**Sticking probability from the half-coverage slope**

A slot of height H lies between two parallel walls whose lateral width W is much larger than H. A reactant enters at the mouth, x = 0, and diffuses along x > 0. The conventions are:

- n(x,t) is the number density of the reactant, taken as uniform across the height.
- v̄ = √(8k_BT/(πm)) is the mean speed of a molecule of mass m at the uniform temperature T.
- σ is the number of molecules that one unit of wall area holds at saturation.
- θ is the coverage, the fraction of σ that is filled. It starts at zero.
- β is the sticking probability on the bare surface. Uptake is irreversible and follows Langmuir kinetics, so the sticking probability at coverage θ is β(1 − θ).
- A prime means d/dx, and ln is the natural logarithm.

Molecules collide with the walls and not with each other. The wall receives n v̄/4 molecules per unit area and time. By-products of the reaction neither react nor hinder diffusion.

**Problem 1. The balance in the slot**

The Knudsen diffusivity is D = d v̄/3, where d is the hydraulic diameter, four times the cross-sectional area divided by its perimeter. Find D for the wide slot and write the balances for the gas and for the surface.

**Solution.** The cross-section has area HW and perimeter 2(H + W). Hence

d = 4HW / [2(H + W)] → 2H for W/H → ∞,

and

D = 2H v̄/3.

Each wall takes up β(1 − θ) n v̄/4 molecules per unit area and time. This uptake fills sites:

σ ∂θ/∂t = (β v̄/4) n (1 − θ).  (1)

Consider a slice of the slot of length dx and unit lateral width. It contains Hn dx molecules. Diffusion supplies DH (∂²n/∂x²) dx per unit time, and the two walls remove 2σ (∂θ/∂t) dx. Therefore

H ∂n/∂t = DH ∂²n/∂x² − 2σ ∂θ/∂t.  (2)

The factor 2 counts the walls. It belongs with the definition of σ per unit area of one wall.

**Problem 2. Removing time from the problem**

The slot contains no reactant before the dose, and the purge lasts until none remains. Derive an equation for the final coverage θ(x) that contains no time.

**Solution.** Define the dimensionless local exposure

u(x) = (β v̄/(4σ)) ∫ n(x,t) dt,

with the integral taken from the start of the dose to the end of the purge. Equation (1) can be written as

−∂ ln(1 − θ)/∂t = (β v̄/(4σ)) n.

Integration from the bare surface gives

u = −ln(1 − θ), or θ = 1 − e^(−u).  (3)

Now integrate equation (2) over the same time. The left side gives H times the difference between the final and the initial gas density. Both densities are zero, so the storage term drops out without a quasi-steady assumption. The time integral of n is 4σu/(βv̄), so

DH · (4σ/(β v̄)) u″ = 2σθ.

With D = 2Hv̄/3 the prefactor of u″ is 8H²σ/(3β). Division gives

H² u″ = (3β/4)(1 − e^(−u)).  (4)

The site density σ, the speed v̄ and the shape of the pulse in time have all left the equation. They can enter through the value of u at the mouth.

**Problem 3. The master curve**

The slot is so long that u and u′ tend to zero deep inside. Show that all final profiles with the same H and β are pieces of one curve, shifted along x. Tabulate that curve.

**Solution.** For u > 0 the right side of equation (4) is positive. Thus u′ increases with x, and since it tends to zero, it is negative at every finite depth. The exposure falls steadily into the slot.

Multiply equation (4) by 2u′. The left side becomes the derivative of (Hu′)². With

g(u) = u − 1 + e^(−u), dg/du = 1 − e^(−u),

the right side becomes the derivative of (3β/2) g(u). Both g and u′ vanish deep in the slot, so the constant of integration is zero:

(Hu′)² = (3β/2) g(u).  (5)

Take the negative root and separate the variables. Let x_h be the depth at which θ = 1/2, which by equation (3) means u = ln 2. Define the scaled distance

ξ = √β (x − x_h)/H.

Then

ξ = √(2/3) ∫ dv/√g(v), from v = u to v = ln 2.  (6)

This relation between ξ and u, and hence between ξ and θ, contains no parameter. A change of dose changes x_h and so translates the curve. If the mouth lies below half coverage, the same curve applies with x_h < 0, and the half-coverage point falls outside the slot.

Evaluation of the integral gives:

| θ | ξ |
|---|---|
| 9/10 | −1.69 |
| 3/4 | −0.933 |
| 1/2 | 0 |
| 1/4 | 1.09 |
| 1/10 | 2.29 |

Deep in the slot u → 0 and g(u)/u² → 1/2. Equation (5) then becomes Hu′ = −(√(3β)/2) u, so the tail decays exponentially with the length

ℓ = 2H/√(3β).  (7)

Both the front and its tail therefore stretch as 1/√β when β is reduced.

**Problem 4. The slope at half coverage**

Find the slope of the coverage profile at any θ. Specialise it to θ = 1/2 and solve for β.

**Solution.** Equation (3) gives θ′ = e^(−u) u′ = (1 − θ) u′. In terms of θ, the function g is −ln(1 − θ) − θ. Equation (5) becomes

(Hθ′)² = (3β/2)(1 − θ)² [−ln(1 − θ) − θ].  (8)

At θ = 1/2 the factor (1 − θ)² equals 1/4 and the bracket equals ln 2 − 1/2. Hence

(Hθ′)² = (3β/8)(ln 2 − 1/2) = β/13.8 at θ = 1/2.  (9)

The sticking probability follows from the slope and the height:

β = 8(Hθ′)² / [3(ln 2 − 1/2)] = 13.8 (Hθ′)².  (10)

Since β is proportional to the square of the slope, a small relative error in the slope gives twice that relative error in β, to first order. The same holds for an error in H.

**Problem 5. The steepest point is not the half-coverage point**

An analyst inserts the largest slope of the profile into equation (10). Find where the profile is steepest and the resulting error in β.

**Solution.** By equations (5) and (3), the squared slope is proportional to

f(u) = e^(−2u)(u − 1 + e^(−u)).

Its derivative is

df/du = e^(−2u)(3 − 2u − 3e^(−u)).

The bracket is zero at u = 0, where its derivative is +1. Its second derivative, −3e^(−u), is negative, and the bracket tends to −∞ for large u. It therefore rises from zero, turns over and crosses zero once at positive u. This crossing is the maximum of f. The numerical root is

u = 0.874, which corresponds to θ = 0.583.

The ratio of the squared slopes at this point and at half coverage is

f(0.874)/f(ln 2) = 1.05.

The analyst's β is too high by 5.0 %. Equation (10) requires the tangent at θ = 1/2. If the tangent is taken elsewhere, equation (8) with the coverage at that point gives the correct β.

**Problem 6. What the dose does**

The density at the mouth, n(0,t), is prescribed. Relate the position of the half-coverage point to the dose. Show that the slope there does not depend on the dose, and find the depth for a very large dose.

**Solution.** Let Φ = (v̄/4) ∫ n(0,t) dt be the number of molecules that strike a unit area of wall at the mouth during the whole cycle. The definition of u gives its value at the mouth:

u₀ = βΦ/σ.  (11)

Since u falls steadily with depth, a point with u = ln 2 exists inside the slot if and only if u₀ > ln 2. This is the condition that the coverage at the mouth exceeds 1/2. Integration of equation (5) from the mouth to that point gives

x_h = H √(2/(3β)) ∫ dv/√g(v), from v = ln 2 to v = u₀.  (12)

The dose sets the upper limit of this integral and thereby x_h. It does not appear in equation (9). Once the mouth exceeds half coverage, a longer pulse moves the half-coverage point inward and leaves its slope unchanged.

For large u₀, compare the integral in equation (12) with 2√u₀. Both grow without bound, and the ratio of their derivatives with respect to u₀ is √(u₀/g(u₀)), which tends to 1. By l'Hôpital's rule the ratio of the two quantities also tends to 1. Thus

x_h² / (8H²u₀/(3β)) → 1.

Substitution of u₀ = βΦ/σ turns the denominator into 8H²Φ/(3σ). The sticking probability cancels. In this limit the depth determines Φ/σ, whereas the slope determines β.

For a pulse of constant partial pressure p and duration t_p, followed by zero density at the mouth, the ideal gas law n = p/(k_BT) gives

Φ = p t_p/√(2πm k_BT).  (13)

**Problem 7. A slot that is not long enough**

The slot ends at x = L in an inert wall, where the final coverage is θ_L < 1/2. The mouth exceeds half coverage. Correct equation (9), and find the error of equation (10) for θ_L = 1/10.

**Solution.** No molecules pass through the end wall, so ∂n/∂x = 0 there at all times. Integration over time gives u′(L) = 0. Equation (4) is unchanged, but its first integral now has to vanish at u_L = −ln(1 − θ_L):

(Hu′)² = (3β/2)[g(u) − g(u_L)].

At half coverage this yields

(Hθ′)² = (3β/8)[ln 2 − 1/2 − g(u_L)].  (14)

The end wall lowers the slope. If equation (10) is applied to such a profile, it returns β multiplied by 1 − g(u_L)/(ln 2 − 1/2). For θ_L = 1/10, g(u_L) = ln(10/9) − 1/10, and the returned value is too low by 2.78 %. Equation (14) removes this error when θ_L is known.

**Problem 8. An SiO₂ profile limited by an aminosilane**

SiO₂ is deposited in a slot of height H = 1 µm from an aminosilane and an oxidant. The constructed readings are a saturated film thickness s_sat = 20 nm on each wall and a thickness slope of −0.05 nm per µm at the point where the film is half as thick. The slope has a relative uncertainty of 5 %. The film vanishes well before the end of the slot.

(a) Find β of the aminosilane. (b) Predict x_h for pulses of 2 s and 4 s. (c) Find how x_h and the slope respond if β is doubled at the shorter pulse.

For (b) and (c), the undiluted aminosilane has a mass of 174 amu, a temperature of 550 K and a pressure at the mouth of 50 Pa during the pulse. Its saturation density is assumed to be σ = 2 nm⁻², and its hard-sphere collision diameter is assumed to be 0.8 nm.

**Solution.** The premises that connect thickness to coverage are these. The oxidant step is complete everywhere and restores the same reactive surface before each aminosilane pulse. All cycles have the same dose, σ and β. Each adsorbed aminosilane molecule leaves the same volume of oxide, and the narrowing of the slot by the film is disregarded. The thickness is then s(x) = s_sat θ(x), so the point of half thickness is the point of half coverage.

*(a) Sticking probability.* Dividing the thickness slope by the saturated thickness gives

|θ′| = 0.05 nm µm⁻¹ / (20 nm) = 0.00250 µm⁻¹.

With H = 1 µm, H|θ′| = 0.00250. Equation (10) gives

β = 13.8 × (0.00250)² = 8.63 × 10⁻⁵.

The limits of the slope reading correspond to β between 7.79 × 10⁻⁵ and 9.51 × 10⁻⁵. No pressure, pulse time, molecular mass or saturation density entered this result.

The value can be checked against the premise of uniform density across the height. Equation (7) gives a tail length ℓ = 124 µm, which is more than a hundred slot heights. The profile therefore varies slowly on the scale of H.

*(b) Position of the front.* The hard-sphere mean free path, k_BT/(√2 π δ² p) with collision diameter δ, is 53.4 µm in this model. It exceeds ten hydraulic diameters, 20H, in accord with the premise that molecules collide with the walls.

Equations (11) and (13) give u₀ = 36.7 for the shorter pulse and twice that value, 73.5, for the longer one. Both exceed ln 2, so the half-coverage point lies inside the slot. Equation (12) gives

x_h = 1031 µm after pulses of 2 s,

x_h = 1477 µm after pulses of 4 s.

These depths belong to the model with its assumed σ. The thickness slope at half thickness is −0.05 nm per µm in both cases, by equation (9).

*(c) Response to β.* Doubling β at the shorter pulse doubles u₀ and halves the factor 1/β under the root in equation (12). The half-coverage depth changes from 1031 µm to 1044 µm, a relative change of 1.3 %. The slope is multiplied by √2, a change of 41.4 %. For this profile the slope is the more sensitive measure of β, and equation (10) turns it into the sticking probability of the aminosilane:

β = 8(Hθ′)² / [3(ln 2 − 1/2)] = 8.63 × 10⁻⁵.

The plot below shows the depth at which each final coverage is reached, for H = 1 µm, p = 50 Pa, T = 550 K and σ = 2 nm⁻², with β from part (a) or twice that value. The longer pulse moves the whole curve to greater depth without changing its shape. Doubling β hardly moves the half-coverage point but makes the curve flatter there, which on these axes means a steeper coverage profile along the slot.

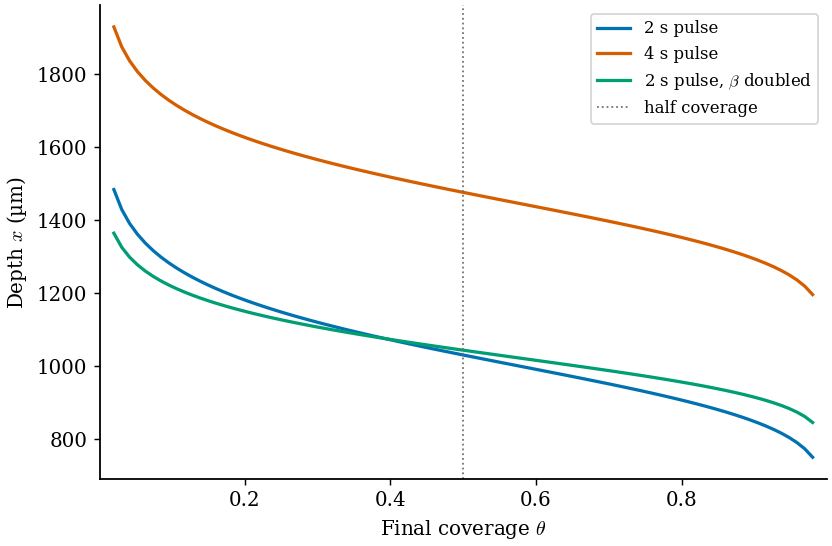

